# Contact resistance and the depth of half voltage

A round metal contact of radius $a$ sits on a thick crystal whose resistivity is $\rho_p$ in the surface plane and $\rho_n$ along the normal. An ammeter and a voltmeter at the terminals give the spreading resistance $R$. A local voltage probe on the axis below the contact would give something else: the depth $z_{1/2}$ at which half the contact voltage $V_0$ remains. The solid curves, calculated for an ideal equipotential disc without interface resistance, show how the two are tied together.

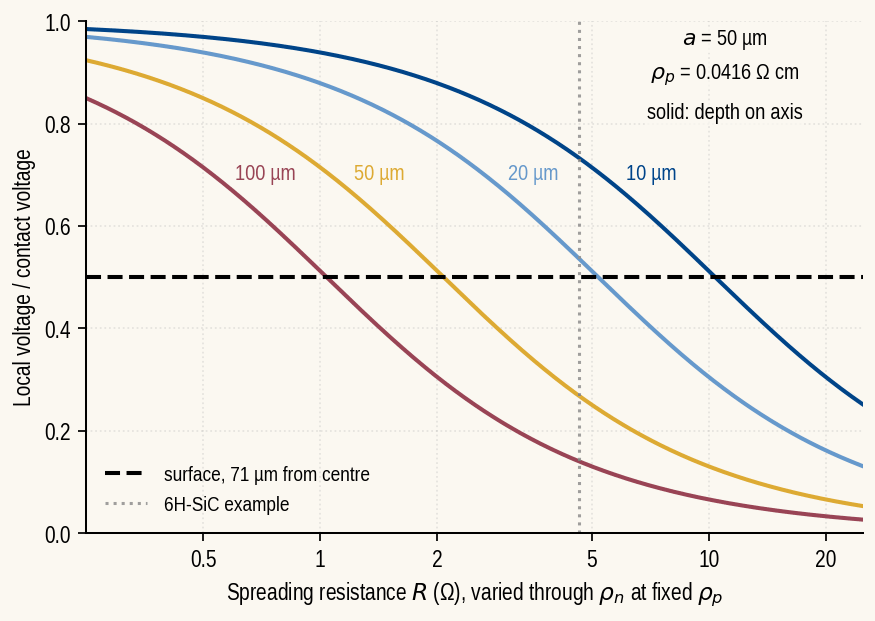

**Derivation.** Stretching depth to $\zeta=z\sqrt{\rho_n/\rho_p}$ makes the potential problem isotropic. The known solution for a disc then gives, on the axis,

$$\frac{V}{V_0}=\frac{2}{\pi}\arctan\frac{a}{\zeta},\qquad R=\frac{\sqrt{\rho_p\rho_n}}{4a}.$$

The second formula gives $\sqrt{\rho_n}=4aR/\sqrt{\rho_p}$, so $\zeta=4aRz/\rho_p$. Inserting this in the first, the radius cancels:

$$\frac{V}{V_0}=\frac{2}{\pi}\arctan\frac{\rho_p}{4Rz}.$$

Half the voltage requires an arctangent of $\pi/4$, hence an argument of 1:

$$\boxed{R\,z_{1/2}=\frac{\rho_p}{4}}$$

**Test at half voltage.** Here $\rho_p=416$ Ω µm, so the product should be 104 Ω µm. Follow the dashed line and multiply $R$ at each crossing by the depth written on the solid curve. The dark red curve crosses just above 1 Ω, which gives slightly more than 100 Ω µm. The other three crossings must return the same product, although the resistance rises tenfold from the first crossing to the last.

**Test away from half voltage.** Since $\tan(\pi/8)=\sqrt2-1$, a quarter of the voltage should remain where

$$Rz=(1+\sqrt2)\,\frac{\rho_p}{4}\approx 251\ \text{Ω µm}.$$

For a depth of 50 µm this means $R\approx5$ Ω. Check the height of the yellow curve there, then that of the dark blue curve at the right edge, where $R=25$ Ω.

**What the relation gives.** The dotted line marks a 6H-SiC example with rough typical mobilities. On it, the half-voltage level lies just below one solid curve and far above the next one down. The depth written on the nearer curve is therefore slightly too small; with $R=4.65$ Ω the relation gives $z_{1/2}=22.4$ µm.

Read in reverse, $\rho_p=4Rz_{1/2}$ yields the in-plane resistivity from a resistance and a depth, without the contact radius. The radius is needed only for the other component, $\rho_n=4a^2R/z_{1/2}$.

A voltage ratio taken on the surface cannot replace the depth measurement. The stretch leaves surface distances alone, so $\rho_n$ never enters that ratio, and the dashed line stays flat while every solid curve falls.